Dear colleague,

When the height errors of a multilayer's interfaces are mutually uncorrelated, their scattered powers add, whereas errors copied from interface to interface scatter with amplitudes that add. For in-phase reflected amplitudes falling as $q^j$ through a deep stack, this lowers the scattered-to-specular ratio near the specular direction by the factor $(1-q)/(1+q)$. Below I derive this factor, its form for a finite stack and the angular range in which it holds, and then put in numbers for your La/B$_4$C mirror.

## Premises and conventions

**Geometry.** A scalar plane wave of wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$ arrives at normal incidence. The time factor is $e^{-i\omega t'}$, so a path of length $\ell$ contributes the phase factor $e^{ik\ell}$. The stack has $M$ interfaces, numbered $j=0,1,\dots,M-1$ from the top. Two materials alternate, and every layer has thickness $d=\lambda/4$. A period therefore holds two layers and two interfaces.

**Reflection.** Each outgoing wave has been reflected once. Phases are computed with refractive index one, so an interface error changes the phase of the wave reflected there and leaves the waves passing through unchanged. Losses enter through a real factor $q$, with $0<q<1$: the amplitude returned by an interface is $q$ times that returned by the interface above it. The same $q$ is used for all exit directions considered. Note that $q$ refers to amplitude and to one interface, not to intensity or to one period.

**Errors.** Interface $j$ is displaced towards the source by $h_j(\mathbf x)$, where $\mathbf x$ is the lateral position. Its average over the illuminated patch is zero. The patch is a square of area $\mathcal A$ with periodic boundary conditions. Each surface element returns its wave with the phase set by its own height, and terms up to first order in $kh_j$ are kept.

**Statistics.** Define the Fourier coefficients
$$H_j(\mathbf K)=\frac1{\mathcal A}\int_{\mathcal A} h_j(\mathbf x)\,e^{-i\mathbf K\cdot\mathbf x}\,d^2x .$$
All interfaces have the same power spectrum $P(\mathbf K)=\langle|H_j(\mathbf K)|^2\rangle$, where the brackets denote an ensemble average. By Parseval's theorem $\sum_{\mathbf K}P(\mathbf K)=\sigma^2$, the common mean-square height. I compare two cases:

- fully replicated: $h_j=h$ for every $j$, so $\langle H_iH_j^*\rangle=P$ for all $i,j$;
- uncorrelated: $\langle H_iH_j^*\rangle=P\,\delta_{ij}$.

## Step 1: the reflected amplitudes are in phase

The wave from interface $j$ travels an extra path $2jd$, which gives the phase $2kjd=j\pi$ for $d=\lambda/4$. The reflection coefficient changes sign from one interface to the next, because the order of the two materials is reversed. This supplies the factor $(-1)^j$, and
$$(-1)^j e^{ij\pi}=1 .$$
All specular contributions therefore have the same phase. Leaving out a common phase factor, we can write them as
$$a_j=a_0q^j,\qquad a_0>0 .$$

Now let the wave leave at an angle $\theta$ to the normal. The normal component of the path gives the phase $k(1+\cos\theta)jd$. Together with the alternating sign, this becomes $e^{-ij\varphi}$, where
$$\varphi=\pi-k(1+\cos\theta)d=\frac{\pi}{2}(1-\cos\theta).$$
In the specular direction $\varphi=0$.

## Step 2: the scattered amplitude

A displacement $h_j$ towards the source shortens the incoming path by $h_j$ and the normal part of the outgoing path by $h_j\cos\theta$. The phase factor is thus $e^{-i\kappa h_j}$ with $\kappa=k(1+\cos\theta)$. The amplitude leaving with lateral wave vector $\mathbf K$, where $|\mathbf K|=k\sin\theta$, is
$$U(\mathbf K)=\sum_{j=0}^{M-1}a_je^{-ij\varphi}\,\frac1{\mathcal A}\int_{\mathcal A}e^{-i\mathbf K\cdot\mathbf x}\,e^{-i\kappa h_j(\mathbf x)}\,d^2x .$$

Insert $e^{-i\kappa h_j}=1-i\kappa h_j$ to first order. For $\mathbf K=0$, the linear term vanishes because $h_j$ has zero mean, and
$$U(0)=\sum_j a_j\equiv S .$$
For $\mathbf K\neq0$, the constant term integrates to zero over the periodic patch, and
$$U(\mathbf K)=-i\kappa\sum_j a_je^{-ij\varphi}H_j(\mathbf K).$$
The specular amplitude is the same in both statistical cases. Any difference in the scattered-to-specular ratio must therefore come from the scattered power.

## Step 3: the ensemble average

Squaring the scattered amplitude and averaging gives
$$\langle|U(\mathbf K)|^2\rangle=\kappa^2\sum_{i,j}a_ia_j\,e^{-i_{\mathrm u}(i-j)\varphi}\,\langle H_iH_j^*\rangle ,$$
where $i_{\mathrm u}$ is the imaginary unit, distinguished here from the index $i$.

For replicated errors the double sum factorises:
$$\langle|U|^2\rangle_{\mathrm{rep}}=\kappa^2P\,\Bigl|\sum_ja_je^{-ij\varphi}\Bigr|^2 .$$
For uncorrelated errors the terms with $i=j$ remain, and their phases cancel:
$$\langle|U|^2\rangle_{\mathrm{unc}}=\kappa^2P\sum_ja_j^2 .$$
The factor converting squared amplitude into power flux depends on $\theta$ alone and is common to both cases. Dividing the two expressions removes it, together with $\kappa^2P$. Near the specular direction, $\varphi\to0$, the reduction factor is
$$\boxed{\;\eta=\frac{\sum_ja_j^2}{\bigl(\sum_ja_j\bigr)^2}\;}$$

This direction-by-direction result uses equal spectra. If the interfaces share $\sigma^2$ but have different spectra in the uncorrelated case, the same $\eta$ holds for the power summed over all $\mathbf K$, provided that all the roughness scatters near the specular direction. There $\kappa=2k$, and Parseval's theorem gives each interface the total weight $4k^2\sigma^2a_j^2$.

## Step 4: the geometric stack

With $a_j=a_0q^j$, the two geometric sums are
$$\sum_{j=0}^{M-1}a_j=a_0\frac{1-q^M}{1-q},\qquad
\sum_{j=0}^{M-1}a_j^2=a_0^2\frac{1-q^{2M}}{1-q^2}.$$
Hence
$$\eta_M=\frac{(1-q^{2M})(1-q)^2}{(1-q^2)(1-q^M)^2}.$$
Factor $1-q^{2M}=(1-q^M)(1+q^M)$ and $1-q^2=(1-q)(1+q)$. After cancellation,
$$\boxed{\;\eta_M=\frac{1-q}{1+q}\;\frac{1+q^M}{1-q^M}\;}$$

Two limits follow.

- **Deep stack.** For fixed $q<1$ and $M\to\infty$, $q^M\to0$ and $\eta_\infty=(1-q)/(1+q)$.
- **Equal amplitudes.** For $q\to1$ at fixed $M$, the sums become $Ma_0$ and $Ma_0^2$, so $\eta_M=1/M$. Here $M$ counts interfaces; the number of periods is $M/2$.

The second limit is also a lower bound. The Cauchy–Schwarz inequality gives $(\sum_ja_j)^2\le M\sum_ja_j^2$, hence $\eta\ge1/M$ for any set of in-phase amplitudes. It is useful to read $1/\eta$ as an effective number of contributing interfaces: $M$ equal amplitudes give $M$, while a decaying set gives fewer.

## Step 5: how near is "near specular"?

Away from the specular direction, the replicated sum acquires the phases $e^{-ij\varphi}$. For a deep stack,
$$\Bigl|\sum_{j=0}^{\infty}q^je^{-ij\varphi}\Bigr|^2=\frac1{|1-qe^{-i\varphi}|^2}=\frac1{1-2q\cos\varphi+q^2}.$$
Since $1-2q\cos\varphi+q^2=(1-q)^2+4q\sin^2(\varphi/2)$, the reduction factor becomes
$$\eta_\infty(\varphi)=\frac{1-q}{1+q}\left[1+\frac{4q\sin^2(\varphi/2)}{(1-q)^2}\right].$$
The bracket measures the departure from the near-specular result. It equals $1+\epsilon$ when
$$\sin\frac{\varphi}{2}=\frac{1-q}{2}\sqrt{\frac{\epsilon}{q}} .$$
The exit angle then follows from $\cos\theta=1-2\varphi/\pi$, and the lateral roughness period that scatters to this angle is $\Lambda=\lambda/\sin\theta$.

The factor $\eta_\infty(\varphi)$ reaches one at $\cos\varphi=q$. Within the model, uncorrelated errors scatter less than replicated ones for $\cos\varphi>q$ and more for $\cos\varphi<q$. 

## Step 6: a partly replicated stack

Suppose that a fraction $c$ of the height variance is common to all interfaces and the rest is independent:
$$\langle H_iH_j^*\rangle=P\,[\,c+(1-c)\delta_{ij}\,].$$
Inserting this into the double sum at $\varphi=0$ gives $cS^2+(1-c)\sum_ja_j^2$. Relative to full replication, the scatter is
$$\eta(c)=c+(1-c)\,\eta .$$
The common and independent parts scatter equally when $c=(1-c)\eta$, that is, at $c^*=\eta/(1+\eta)$. A small $\eta$ therefore implies a small $c^*$: a little replication is enough to match the scatter of all the independent errors.

## Numbers for your mirror

Take 200 periods of La/B$_4$C at 6.7 nm. The model layers are 1.68 nm thick. To make the interface count definite, the model omits reflection at the vacuum surface and gives the substrate the optical constants of the layer that would come next. Then $M=$ 400.

I assume that the returned amplitude falls by a factor $e$ over 40 periods. With two interfaces per period, $q=\exp[-1/(2\times$ 40 $)]=$ 0.98758, and $q^M=$ 0.00674. I also assume an rms height of 0.1 nm per interface, all of it in the near-specular band defined below. These assumed parameters make the following results those of the model.

| Quantity | Value |
|---|---|
| Deep-stack factor $(1-q)/(1+q)$ | 0.00625 |
| Finite-stack factor $\eta_M$ | 0.00633 |
| Effective number of interfaces $1/\eta_M$ | 158 |
| Equal-amplitude bound $1/M$ | 0.00250 |
| Break-even common fraction $c^*$ | 0.00629 |

For the angular band, choose $\epsilon=$ 0.01 in the deep-stack formula. This gives $\theta=$ 2.29° and $\Lambda=$ 168 nm, so the band contains lateral periods longer than this $\Lambda$. For the finite stack, the departure at the same angle is 0.00831, which is below the chosen $\epsilon$. It is smaller still at smaller angles: the replicated power is proportional to $\sum_{i,j}a_ia_j\cos[(i-j)\varphi]$, and each cosine with $i\ne j$ falls with $\varphi$ while $(M-1)\varphi<\pi$, a condition met throughout this band.

Summing the scattered power over the band with $\kappa=2k$ and unit flux factor, full replication gives
$$\frac{\text{scattered}}{\text{specular}}=4k^2\sigma^2=\left(\frac{4\pi\sigma}{\lambda}\right)^2 ,$$
which is 3.52 %. For uncorrelated interfaces, multiplication by $\eta_M$ gives 0.0223 %. At equal interface roughness, the model mirror's near-specular stray light is thus lower by a factor of 158 when the errors are not copied through the stack.

The reduction factor $\eta_M$ leaves the equal-amplitude bound $1/M$ and levels off at the deep-stack value as periods are added. It is plotted against the number of periods $M/2$, with $q$ held fixed by the assumed amplitude decay of a factor $e$ over 40 periods. At the model mirror's 200 periods, marked by the vertical line, the curve has nearly reached the deep-stack value.

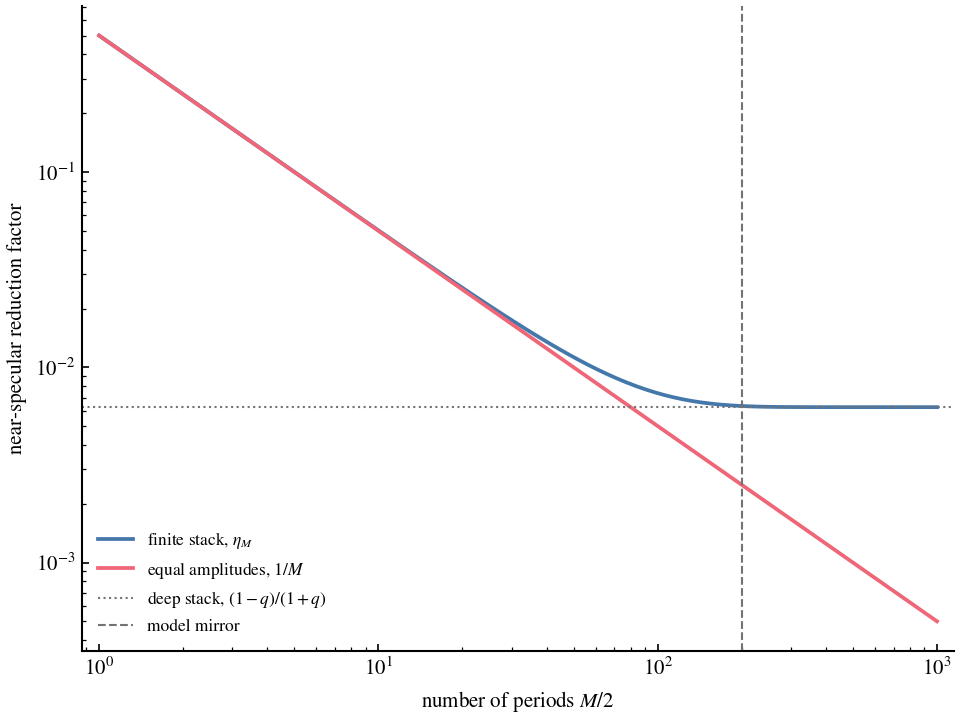

